AXIAL DECAY OF RADICALS WITH FLOW AND BACK-DIFFUSION

1. Premises and notation

A carrier gas flows through a straight tube of radius R and cross-section A = πR². A remote source feeds radicals into the gas at one place, and the radicals are then carried by the flow, spread by diffusion and removed by reaction. The coordinate x runs along the axis, increases in the direction of the flow and is zero at the source. The symbol n(x) denotes the number density of radicals averaged over the cross-section. An axial flux counts as positive when it points toward increasing x.

The results hold under six premises.

(a) The state is steady, and temperature and pressure are uniform along the tube.

(b) The gas moves as a plug: its velocity u ≥ 0 is the same at every point. The radicals are dilute and do not alter the flow.

(c) Relative to the gas, the radicals diffuse according to Fick's law with a constant diffusivity D > 0.

(d) The loss is of first order. It removes kn radicals per unit volume and time, with one constant loss frequency k > 0 on both sides of the source.

(e) The source is a thin plane at x = 0 that releases S radicals per unit area and time. Gas and radicals pass freely through this plane, and no radicals are made elsewhere.

(f) The tube continues without end in both directions, and n stays bounded.

2. The balance of radicals

Stop and predict: two processes move radicals through a cross-section. What does each contribute to the flux?

The gas carries the flux un. By premise (c), diffusion adds −D dn/dx, which points from high density to low density. The total flux is

Γ = un − D dn/dx.   (1)

Now take a slab between x and x + Δx that does not contain the source. In a steady state the number of radicals in it is constant, so what enters minus what leaves equals what is destroyed inside:

AΓ(x) − AΓ(x + Δx) = Ak ∫ n dx,

with the integral taken over the slab. Dividing by AΔx and letting Δx tend to zero gives

dΓ/dx = −kn.   (2)

Stop and predict: when (1) is inserted into (2), what is the order of the resulting equation, and how many conditions does it need on each side of the source?

Because u and D are constants, dΓ/dx = u dn/dx − D d²n/dx². Equation (2) becomes

D d²n/dx² − u dn/dx − kn = 0   for x ≠ 0.   (3)

This equation is of second order, so each side has two free constants and needs two conditions. Boundedness will supply one condition on each side, and the source will supply the remaining two.

3. The decay constant

Equation (3) is linear with constant coefficients, so we try n = exp(λx). Each derivative brings down a factor λ, and the exponential cancels:

Dλ² − uλ − k = 0.

Stop and predict: without solving this quadratic, can you tell the signs of its two roots?

The discriminant u² + 4Dk is positive, so the roots are real and distinct. Their product is −k/D, which is negative, so one root is positive and the other is negative. Define the velocity

s = √(u² + 4Dk),

which exceeds u. The roots are (u ± s)/(2D). We write them as λ = b and λ = −q, so that both b and q are positive:

b = (s + u)/(2D),   q = (s − u)/(2D).   (4)

Subtracting, adding and multiplying these, with s² − u² = 4Dk in the product, gives three relations:

b − q = u/D,   b + q = s/D,   bq = k/D.   (5)

On each side of the source the general solution of (3) is

n = C₁ exp(−qx) + C₂ exp(bx),

with a separate pair of constants for each side.

Stop and predict: which term survives downstream, and which upstream?

For x → +∞ the term exp(bx) grows without bound, so premise (f) requires C₂ = 0 downstream. For x → −∞ the term exp(−qx) grows without bound, so C₁ = 0 upstream. With n₀ for the density just downstream of the source, the downstream profile is

n(x) = n₀ exp(−qx),   q = [√(u² + 4Dk) − u]/(2D),   x > 0.   (6)

This is the law of axial decay. The density falls by a factor e over each decay length ℓ = 1/q. The argument for x > 0 used equation (3) and boundedness but no property of the source, so any steady source confined to x ≤ 0 gives the same q.

Putting λ = −q into the quadratic gives a form that we shall use repeatedly:

Dq² + uq = k.   (7)

Stop and predict: if D is raised while u and k are held fixed, does the downstream decay become steeper or gentler?

Differentiate (7) with respect to one parameter at a time, and note that 2Dq + u = s. For D this gives q² + s ∂q/∂D = 0, for u it gives q + s ∂q/∂u = 0, and for k it gives s ∂q/∂k = 1. Hence

∂q/∂D = −q²/s,   ∂q/∂u = −q/s,   ∂q/∂k = 1/s.

Stronger diffusion and faster flow both make the decay gentler, and a larger loss frequency makes it steeper.

4. The source and back-diffusion

Apply the slab balance to a slab that contains the source, and shrink its thickness to zero. The loss inside it vanishes with its volume, because n is bounded, while the production remains AS. The flux therefore has a finite step:

Γ(0⁺) − Γ(0⁻) = S.   (8)

By (1), D dn/dx = un − Γ. The right side is finite, so n has a finite slope and is continuous at the source. The upstream profile thus starts from the same n₀:

n(x) = n₀ exp(bx),   x < 0.   (9)

These radicals have reached x < 0 by diffusing against the flow, which is what back-diffusion means. They penetrate over the length 1/b. By (5), b exceeds q whenever u > 0, so the upstream tail is the shorter of the two.

Stop and predict: in which direction does the diffusive flux point on each side, and in which direction does the total flux point?

Downstream, dn/dx = −qn, so the diffusive flux is +Dqn and points along the flow. Upstream, dn/dx = bn, so the diffusive flux is −Dbn and points against the flow. Adding un and using the first relation in (5) gives

Γ = (u + Dq)n = Dbn   for x > 0,
Γ = (u − Db)n = −Dqn   for x < 0.   (10)

The total flux points away from the source on both sides. Inserting (10) into (8) gives S = D(b + q)n₀, and the second relation in (5) turns this into

n₀ = S/s.   (11)

All four constants are now fixed. The fraction of the production that leaves the source plane in the downstream direction is f₊ = Γ(0⁺)/S, and the fraction that leaves upstream is f₋ = −Γ(0⁻)/S. From (4), (10) and (11),

f₊ = Db/s = (1 + u/s)/2,   f₋ = Dq/s = (1 − u/s)/2.   (12)

Stop and predict: what must the loss kn give when it is integrated over the whole tube?

In a steady state it must give back the production S. The downstream integral of kn is kn₀/q, which equals Dbn₀ = f₊S by the third relation in (5). The upstream integral is kn₀/b = Dqn₀ = f₋S. Their sum is S, since f₊ + f₋ = 1.

Downstream the flux is proportional to the density, so it decays with the same constant q. The net flux through a plane at x = L > 0, as a fraction of the production, is therefore

η = Γ(L)/S = f₊ exp(−qL).   (13)

The first factor accounts for the radicals lost upstream, and the second for those lost between the source and the plane.

5. Fast flow and slow flow

Stop and predict: the words fast and slow need a reference velocity. Which one can be built from D and k?

The product Dk has the dimension of a squared velocity, and s compares u² with 4Dk. We therefore define the pure numbers

w = u/(2√(Dk)),   ε = Dk/u² = 1/(4w²),

where ε requires u > 0. Fast flow means w ≫ 1, and slow flow means w ≪ 1.

Stop and predict: what is q if the diffusion term is dropped from (7), and what is it if the flow term is dropped?

Dropping Dq² leaves the constant q₁, and dropping uq leaves the constant q₂:

q₁ = k/u,   q₂ = √(k/D).

The length 1/q₁ is the distance that the gas travels during one radical lifetime 1/k. The length 1/q₂ is the diffusion length for the same lifetime. We now show that q₁ and q₂ are the limits of (6).

For fast flow, multiply the numerator and denominator of q in (4) by s + u. Since s² − u² = 4Dk and s = u√(1 + 4ε),

q = 2k/(s + u) = q₁ · 2/[1 + √(1 + 4ε)].   (14)

As ε → 0 the last factor tends to 1, so q tends to k/u. To find the corrections, insert the binomial series √(1 + 4ε) = 1 + 2ε − 2ε² + 4ε³ − …, valid for ε < 1/4, into q = (u/(2D))[√(1 + 4ε) − 1]. With uε/D = k/u the result is

q = (k/u)(1 − ε + 2ε² − …).   (15)

For slow flow, substitute u = 2w√(Dk) into (6):

q = q₂[√(1 + w²) − w].   (16)

As w → 0 the bracket tends to 1, so q tends to √(k/D). The binomial series, valid here for w < 1, gives

q = √(k/D) (1 − w + w²/2 − …).   (17)

Since wq₂ = u/(2D), a slow flow lowers the decay constant by u/(2D) to first order. At u = 0 equations (4) and (12) give b = q and f₊ = f₋ = 1/2, so the profile is symmetric about the source. In the opposite limit u/s tends to 1, and f₊ tends to 1.

Stop and predict: for an intermediate flow, does q lie between q₁ and q₂?

It lies below both. To see this, divide (7) by k:

q/q₁ + (q/q₂)² = 1.   (18)

For u > 0 both terms are positive, so each is smaller than 1. The two terms also have a physical meaning. By (7), the velocity u + Dq in (10) equals k/q. The share of the downstream flux carried by the gas is then u/(u + Dq) = q/q₁, and the share carried by diffusion is Dq/(u + Dq) = (q/q₂)².

The errors of the two limits can now be bounded. Because (q₁/q₂)² = ε, equation (18) reads q/q₁ = 1 − ε(q/q₁)², and the last square is below 1. In (16) the square root exceeds 1. For u > 0, therefore,

1 − ε < q/q₁ < 1,   1 − w < q/q₂ < 1.   (19)

Stop and predict: suppose that q is estimated by the smaller of q₁ and q₂. At which w is this estimate worst?

The ratio q₁/q₂ equals 1/(2w), so the smaller constant is q₂ for w < 1/2 and q₁ for w > 1/2. By (16), q₂/q = √(1 + w²) + w, which rises with w. By (14), q₁/q = [1 + √(1 + 1/w²)]/2, which falls with w. The overestimate is thus greatest at the crossing w = 1/2, where it is a factor (1 + √5)/2.

This comparison of q with its two limits is drawn in the figure, where (16), q₁ and q₂ are plotted in units of q₂ against w on logarithmic axes, so that only u varies while D and k stay fixed. The full result follows q₂ in slow flow and q₁ in fast flow. It lies below both everywhere, and its gap to the smaller of the two is widest where they cross.

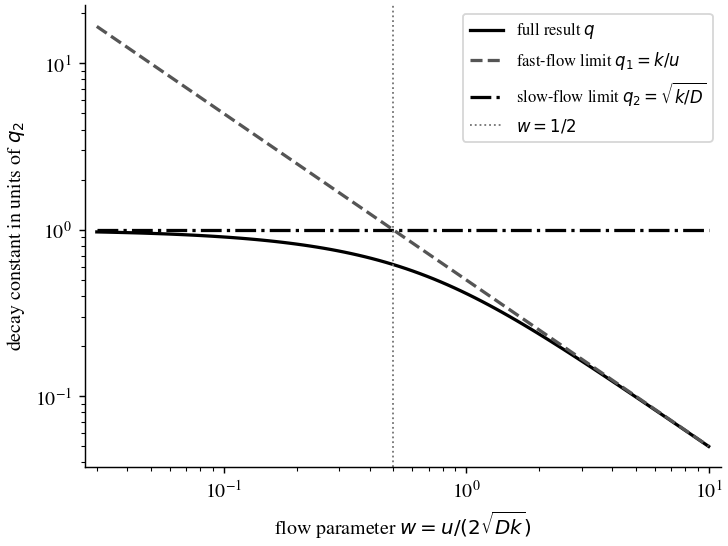

An error in q enters the density through an exponent. Equation (7) gives q₁ − q = Dq²/u, so the profile (6) exceeds the fast-flow profile with the same n₀ by the factor

exp(−qx)/exp(−q₁x) = exp(Dq²x/u).   (20)

This factor grows with distance. For the fast-flow form to reproduce the density ratio n(x)/n₀, the condition is Dq²x/u ≪ 1, which a small ε does not ensure at large x.

6. The loss frequency for a reactive wall

To obtain k for a loss at the wall, let c(r, x) be the local density at distance r from the axis, so that n is the average of c over the cross-section. We keep the plug flow and the constant D, and we replace premise (d) by the following two premises.

(g) No radicals are lost in the volume. The wall receives the Maxwellian impingement flux c v̄/4, evaluated with the density at the wall, and removes a constant fraction γ of it. Here v̄ = √(8kBT/(πm)) is the mean speed of radicals of mass m at temperature T, and kB is Boltzmann's constant.

(h) The source has the radial shape φ(r) found below, with the cross-sectional average S.

The flux that diffuses to the wall must equal the flux removed there. With h = γv̄/4, the wall condition is

−D ∂c/∂r = hc   at r = R.   (21)

Away from the source, the steady balance is (3) with the term −kn replaced by radial diffusion:

D ∂²c/∂x² − u ∂c/∂x + (D/r) ∂/∂r (r ∂c/∂r) = 0.   (22)

Stop and predict: for a product c = n(x)φ(r), what property must φ have if (22) is to turn into (3)?

The radial operator must return φ multiplied by a negative constant. By Bessel's equation, J₀(βr/R) has this property with the constant −β²/R², where J₀ and J₁ denote Bessel functions of the first kind and β is a positive number. The average of J₀(βr/R) over the cross-section is 2J₁(β)/β, so the shape with average 1 is

φ(r) = βJ₀(βr/R)/(2J₁(β)).

Inserting c = nφ into (22) and cancelling φ gives (3), with

k = Dβ²/R².   (23)

The wall condition fixes β. Since the derivative of J₀ is −J₁, equation (21) becomes

βJ₁(β) = H J₀(β),   H = hR/D.   (24)

At β = 0 the left side is smaller than the right side, and at the first zero of J₀ it is larger. A root therefore lies between these points. We take the smallest positive root, for which φ is positive throughout the tube. By premise (h) the source condition has the same factor φ on both sides, so all the results of sections 2 to 5 hold with this k.

Stop and predict: for a weakly reactive wall, H ≪ 1, does k depend on D to leading order?

The power series of the Bessel functions give βJ₁(β)/J₀(β) = β²/2 + β⁴/16 + …. Setting this equal to H and inverting gives β² = 2H(1 − H/4 + …). In (23) the factor D then cancels from the leading term:

k = (2h/R)(1 − H/4 + …),   2h/R = γv̄/(2R).   (25)

The leading term is the wall loss velocity h multiplied by the ratio 2/R of wall area to volume.

7. Numerical illustration: Cl atoms in a transfer tube

Take Cl atoms of mass 35.45 amu in an argon carrier at 300 K and 50 Pa. The tube has a radius of 1 cm, the plug velocity is 1 m/s, and the source releases AS = 10¹⁶ atoms per second. We want the density and the flux at a plane L = 30 cm downstream, with the tube continuing beyond that plane. The diffusivity D = 400 cm²/s and the wall loss probability γ = 0.0005 are assumed parameters, so the results describe this model tube.

The mean speed is v̄ = 423 m/s, which gives h = 5.29 cm/s and H = 0.0132. The root of (24) is β = 0.1624, and (23) gives k = 10.55 s⁻¹. The leading term of (25) is 10.58 s⁻¹, which differs from k by less than 1 percent.

The reference velocity is 2√(Dk) = 1.30 m/s, so w = 0.770. The two limiting constants are q₁ = 10.5 m⁻¹ and q₂ = 16.2 m⁻¹.

Stop and predict: which of these is closer to q, and on which side of it does q lie?

Since w exceeds 1/2, q₁ is the closer one, and by (18) q lies below it. With s = 1.64 m/s, equation (6) gives

q = 7.99 m⁻¹,   ℓ = 12.5 cm.

The gas carries 75.8 percent of the downstream flux, and diffusion carries the other 24.2 percent. Back-diffusion penetrates upstream over 1/b = 3.03 cm, and by (12) the upstream wall consumes 19.5 percent of the atoms produced.

Equation (11) gives n₀ = 1.94 × 10¹⁹ m⁻³. This is 0.161 percent of the total density p/(kBT) of an ideal gas at the stated pressure p. At the plane x = L the density has fallen to the fraction exp(−qL) = 0.0909 of n₀, that is, to 1.77 × 10¹⁸ m⁻³. The fast-flow form would give the fraction 0.0422, which is too small by the factor 2.15 of (20). The slow-flow form would give 0.00766, which is smaller still.

Stop and predict: is the fraction of the produced atoms that passes the plane equal to exp(−qL)?

It is smaller, because the upstream loss must be counted as well. With f₊ = 0.805, equation (13) gives η = 0.0732, so the net flow of Cl atoms through the plane is 7.32 × 10¹⁴ atoms per second.